Dear colleague,

The zero-temperature conductance of your donor transistor follows from the donor's charge alone if its two spin states are degenerate. With mean occupation $n$ and contact couplings $\Gamma_L$ and $\Gamma_R$,

$$
G=\frac{2e^2}{h}\,A\,\sin^2\frac{\pi n}{2},\qquad A=\frac{4\Gamma_L\Gamma_R}{(\Gamma_L+\Gamma_R)^2},
$$

and the maximum lies at $n=1$. The assumption I want to examine is the spin degeneracy. A magnetic field removes it, and the conductance then depends on the spin polarisation as well as on the charge. Below I locate the step that uses the degeneracy, derive the first correction in the field, and evaluate it for a donor with strongly unequal contacts.

## The model and its conventions

The donor is modelled as one spatial level with on-site repulsion $U$. I label the two spin states $+$ and $-$, where $+$ is the state that the field lowers. Their energies, measured from the Fermi level, are

$$
\varepsilon_\pm=\varepsilon_d\mp\frac b2,\qquad b=g\mu_B B .
$$

The gate controls $\varepsilon_d$. The occupations $n_\pm$ define the charge and the polarisation,

$$
n=n_++n_-,\qquad m=n_+-n_- .
$$

Tunnelling conserves spin. The leads have flat, infinitely wide bands, so $\Gamma_L$ and $\Gamma_R$ depend neither on energy nor on spin, and their ratio is constant. A rigid Zeeman shift of such bands leaves the couplings unchanged. With $\Gamma=\Gamma_L+\Gamma_R$, a level without interaction has the full width $\Gamma$ at half maximum. Temperature is zero and the bias tends to zero.

## From charge to phase, one spin at a time

The retarded Green function of spin $\sigma$ is

$$
\mathcal G_\sigma(\omega)=\frac{1}{\omega-\varepsilon_\sigma+i\Gamma/2-\Sigma_\sigma(\omega)},
$$

where $\Sigma_\sigma$ is the self-energy due to $U$. Differentiating the logarithm of the denominator gives

$$
\mathcal G_\sigma=\frac{\partial}{\partial\omega}\ln \mathcal G_\sigma^{-1}+\mathcal G_\sigma\frac{\partial\Sigma_\sigma}{\partial\omega}.
$$

The occupation is $n_\sigma=-\frac1\pi\,\mathrm{Im}\int_{-\infty}^0\mathcal G_\sigma\,d\omega$. I take the ground state to be a Fermi liquid that is continuously connected to the state at $U=0$. Luttinger's theorem then makes the second term contribute nothing to this integral. It holds for each spin separately, because the number of electrons of each spin is conserved. The Fermi liquid also has $\mathrm{Im}\,\Sigma_\sigma(0)=0$.

What remains is the change in the argument of $\mathcal G_\sigma^{-1}$. The imaginary part of this function is positive, so its argument stays between $0$ and $\pi$. It starts at $\pi$ for $\omega\to-\infty$. At the Fermi level

$$
\mathcal G_\sigma^{-1}(0)=-\tilde\varepsilon_\sigma+\frac{i\Gamma}{2},\qquad \tilde\varepsilon_\sigma=\varepsilon_\sigma+\mathrm{Re}\,\Sigma_\sigma(0).
$$

Writing the final argument as $\pi-\delta_\sigma$, we obtain the Friedel sum rule,

$$
n_\sigma=\frac{\delta_\sigma}{\pi},\qquad \cot\delta_\sigma=\frac{2\tilde\varepsilon_\sigma}{\Gamma}.
$$

For the current I use the Meir–Wingreen formula. The constant ratio of the couplings lets the currents at the two contacts be combined so that the nonequilibrium occupation of the donor drops out:

$$
I=\frac eh\sum_\sigma\int d\omega\,(f_L-f_R)\,\frac{\Gamma_L\Gamma_R}{\Gamma}\,\bigl[-2\,\mathrm{Im}\,\mathcal G_\sigma(\omega)\bigr].
$$

Here $f_L$ and $f_R$ are the Fermi functions of the leads. At zero temperature and vanishing bias, the integral selects the equilibrium Green function at $\omega=0$. Since

$$
-2\,\mathrm{Im}\,\mathcal G_\sigma(0)=\frac{\Gamma}{\tilde\varepsilon_\sigma^{\,2}+\Gamma^2/4}=\frac4\Gamma\sin^2\delta_\sigma ,
$$

the conductance is

$$
G=\frac{e^2}{h}\,A\left[\sin^2(\pi n_+)+\sin^2(\pi n_-)\right].
$$

## Where spin degeneracy enters

Nothing so far has required $n_+=n_-$. Spin degeneracy enters at the next step, where both occupations are replaced by $n/2$. The two terms then become equal and give the formula at the head of this letter.

Without that replacement, $n_\pm=(n\pm m)/2$. Using $\sin^2 y=(1-\cos2y)/2$ and adding the two cosines gives

$$
G=\frac{e^2}{h}\,A\,\bigl[1-\cos(\pi n)\cos(\pi m)\bigr].
$$

At $m=0$ the bracket is $2\sin^2(\pi n/2)$, as required. At $n=1$ the formula becomes

$$
G=\frac{2e^2}{h}\,A\cos^2\frac{\pi m}{2}.
$$

The field moves the two phases in opposite directions from $\pi/2$. Both spin channels leave resonance, although the total charge remains one electron.

Suppose you interpreted this reduced conductance with the spin-degenerate formula. You would solve $\sin^2(\pi n_{\rm app}/2)=\cos^2(\pi m/2)$ for an apparent occupation and find

$$
n_{\rm app}=1\pm m .
$$

A spin polarisation is thus misread as a charge offset of the same size.

## The first correction at fixed charge

Expanding $\cos(\pi m)$ to second order, with $n$ held fixed, gives

$$
\delta G\big|_n=\frac{e^2}{h}\,A\,\frac{\pi^2m^2}{2}\cos(\pi n).
$$

There is no term linear in $m$, because exchanging the spin labels leaves the conductance unchanged. The correction is negative for $1/2<n<3/2$ and positive for $n<1/2$ or $n>3/2$. In the outer ranges, the channel that moves towards resonance gains more than the other loses.

## The first correction at fixed gate voltage

A gate voltage fixes $\varepsilon_d$ rather than $n$. The field can change $n$ at order $B^2$, which is the same order as $m^2$, so a consistent first correction must include both changes.

I define the Kondo temperature through the linear spin response at the chosen gate voltage:

$$
m=\frac{b}{2K}+O(b^3),\qquad K(\varepsilon_d)=k_BT_K(\varepsilon_d).
$$

Equivalently, the zero-field susceptibility of the donor spin is $(g\mu_B)^2/(4k_BT_K)$. This convention fixes the numerical factors below.

The change in charge follows from the ground-state energy $E_0(\varepsilon_d,b)$, taken at fixed chemical potential. The Hamiltonian contains $\varepsilon_d\hat n-\frac b2\hat m$, so the Hellmann–Feynman theorem gives

$$
\frac{\partial E_0}{\partial\varepsilon_d}=n,\qquad \frac{\partial E_0}{\partial b}=-\frac m2 .
$$

Equating the mixed derivatives yields

$$
\frac{\partial n}{\partial b}=-\frac12\frac{\partial m}{\partial\varepsilon_d}=\frac{bK'}{4K^2},\qquad K'=\frac{dK}{d\varepsilon_d}.
$$

Integration from zero field gives $n=n_0+K'(b/K)^2/8$ to second order, where $n_0$ is the zero-field occupation. Inserting this and the linear response for $m$ into the conductance gives

$$
\delta G=\frac{e^2}{h}\,A\,\frac\pi8\left(\frac{g\mu_BB}{k_BT_K}\right)^2\left[\pi\cos(\pi n_0)+K'\sin(\pi n_0)\right].
$$

This is the first correction for a field sweep at fixed gate voltage. The first term in the bracket comes from the polarisation and the second from the charge that the field moves onto or off the donor.

The case $U=0$ provides a direct check. Put $x=2\varepsilon_d/\Gamma$. The occupation and response are then

$$
n_0=1-\frac2\pi\arctan x,\qquad K=\frac{\pi\Gamma}{4}(1+x^2),\qquad K'=\pi x,
$$

and the correction becomes

$$
\delta G=\frac{e^2}{h}\,A\left(\frac b\Gamma\right)^2\frac{6x^2-2}{(1+x^2)^3}.
$$

The same result follows by expanding the two shifted Lorentzians, $1/[1+(x\mp b/\Gamma)^2]$, directly. It changes sign at $x=\pm1/\sqrt3$, which corresponds to $n_0=2/3$ and $n_0=4/3$. At fixed charge the sign changes at $n=1/2$ and $n=3/2$ instead. The difference comes from the charge term.

At which occupations does a weak field raise the conductance instead of lowering it? The plot shows the leading correction for $U=0$ against $n_0$, in units of $(e^2/h)A(b/\Gamma)^2$, once with the charge held fixed and once with the gate voltage held fixed. The two curves meet at $n_0=1$, where the field lowers the conductance, but at fixed gate voltage the ranges of increase reach closer to the centre and the increase is larger.

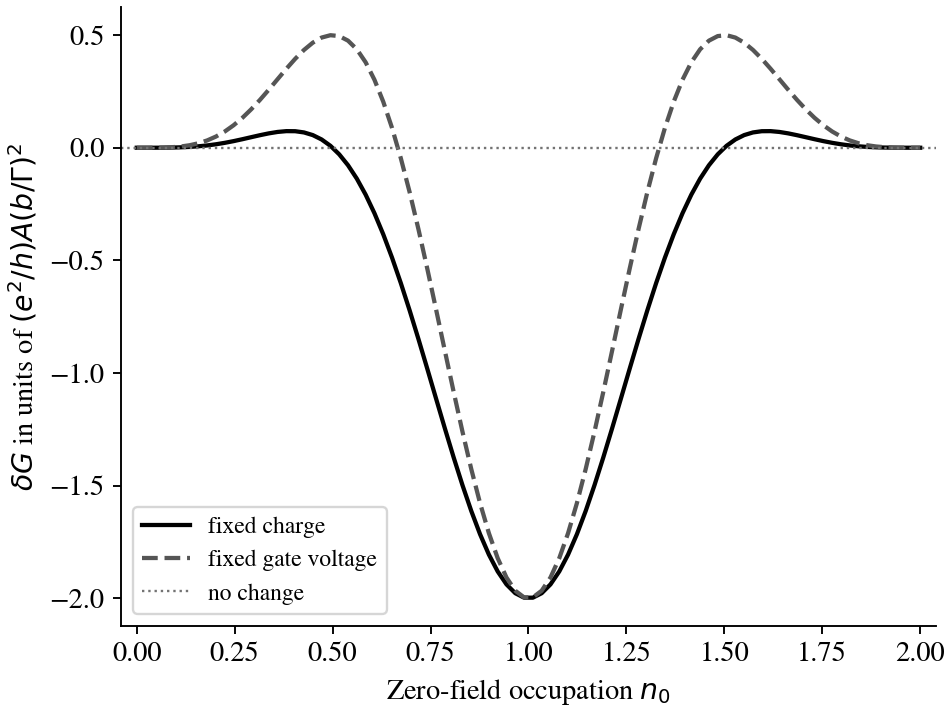

## The centre of the one-electron range

At $\varepsilon_d=-U/2$ the model is symmetric under the exchange of an electron of one spin with a hole of the other. This exchange maps $n_+$ to $1-n_-$ and leaves the Zeeman term unchanged. Therefore $n=1$ at every field, and the charge term vanishes. Dividing $\delta G$ by the zero-field conductance $G(0)=(2e^2/h)A$ gives

$$
\frac{\delta G}{G(0)}=-\frac{\pi^2}{16}\left(\frac{g\mu_BB}{k_BT_K}\right)^2 .
$$

The coupling asymmetry has cancelled from this ratio. It remains in the absolute change through $A$. The equilibrium response that defines $T_K$ depends on the total coupling $\Gamma$, since the leads enter $\mathcal G_\sigma$ through $\Gamma$. If you redistribute a fixed $\Gamma$ between the contacts, you change the height of the conductance peak but not its fractional response to the field.

## How large it is for the donor transistor

I use a model donor with assumed couplings $\Gamma_L=$ 10 meV and $\Gamma_R=$ 0.1 meV, an assumed $g$ factor of 2, and an assumed Kondo temperature of 4 K at the centre. The asymmetry factor is then $A=$ 0.0392, and the zero-field conductance at $n=1$ is 0.0784 in units of $e^2/h$.

The table gives the leading correction. The apparent occupation is the lower of the two solutions, $1-m$, with $m$ taken from the linear response.

| Field (T) | Polarisation $m$ | Fractional decrease of $G$ (%) | Decrease of $G$ ($e^2/h$) | Apparent occupation |
|---|---|---|---|---|
| 0.25 | 0.0420 | 0.435 | 3.41 × 10⁻⁴ | 0.958 |
| 0.5 | 0.0840 | 1.74 | 0.00136 | 0.916 |
| 1 | 0.168 | 6.96 | 0.00546 | 0.832 |

The fractional decrease grows as $B^2$, and the polarisation grows as $B$. To keep the leading correction at or below a chosen fraction $\eta$, the field must satisfy

$$
B\le\frac{4\sqrt\eta}{\pi}\,\frac{k_BT_K}{g\mu_B}.
$$

For $\eta=$ 1 %, this model gives a limit of 0.379 T.

The relevant energy scale is $k_BT_K$, not the contact width. At the centre, a level with the same $\Gamma$ but $U=0$ would have $k_BT_K=\pi\Gamma/4$ in the present convention. The assumed Kondo temperature makes the spin response larger than that by a factor of 23.0. Since the correction depends on the square of the response, it is larger by a factor of 530. A comparison of the Zeeman energy with $\Gamma$ would therefore understate the effect in this model.

To see the charge term at work, consider the level with the same couplings and $g$ factor but $U=0$, and set the gate to $n_0=$ 0.8. This requires $x=\tan[\pi(1-n_0)/2]=$ 0.325, so that $K=\pi\Gamma(1+x^2)/4=$ 8.77 meV and $K'=\pi x=$ 1.02. The polarisation term in the bracket is −2.54, and the charge term is 0.600. At 0.5 T the conductance changes by −0.00184 % of its zero-field value at that gate position. The charge term opposes the polarisation term here.

## What this does to an inferred coupling ratio

The height of the peak at $n=1$ can be used to infer $r=\Gamma_R/\Gamma_L$. With $r<1$, solving $A=4r/(1+r)^2$ gives

$$
r=\frac{2-A-2\sqrt{1-A}}{A}.
$$

If the height is read in a field but interpreted with the spin-degenerate formula, the inferred $A$ is too small. Logarithmic differentiation shows how a small error propagates:

$$
\frac{\delta r}{r}=\frac{1+r}{1-r}\,\frac{\delta A}{A}.
$$

For strongly unequal couplings, $r\to0$ and the prefactor tends to one. The fractional error in the coupling ratio then equals the fractional error in the conductance. As the couplings approach equality, the prefactor grows without bound.

For the model donor, the true ratio is 0.0100. A height read at 0.5 T, with the leading correction from the table, would give 0.009823. The inferred ratio is therefore too small by 1.77 %, compared with the conductance decrease of 1.74 %.

Two measurements at the centre separate the unknowns. The zero-field height gives $A$ and hence $r$. The initial slope of $G(B)/G(0)$ against $B^2$ gives $T_K$ once $g$ is known. If that slope is $-q$, then

$$
k_BT_K=\frac{\pi g\mu_B}{4\sqrt q}.
$$

The asymmetry of the contacts does not enter this second result, so a weak contact lowers the signal without changing the Kondo temperature inferred from its fractional curvature at fixed $\Gamma$.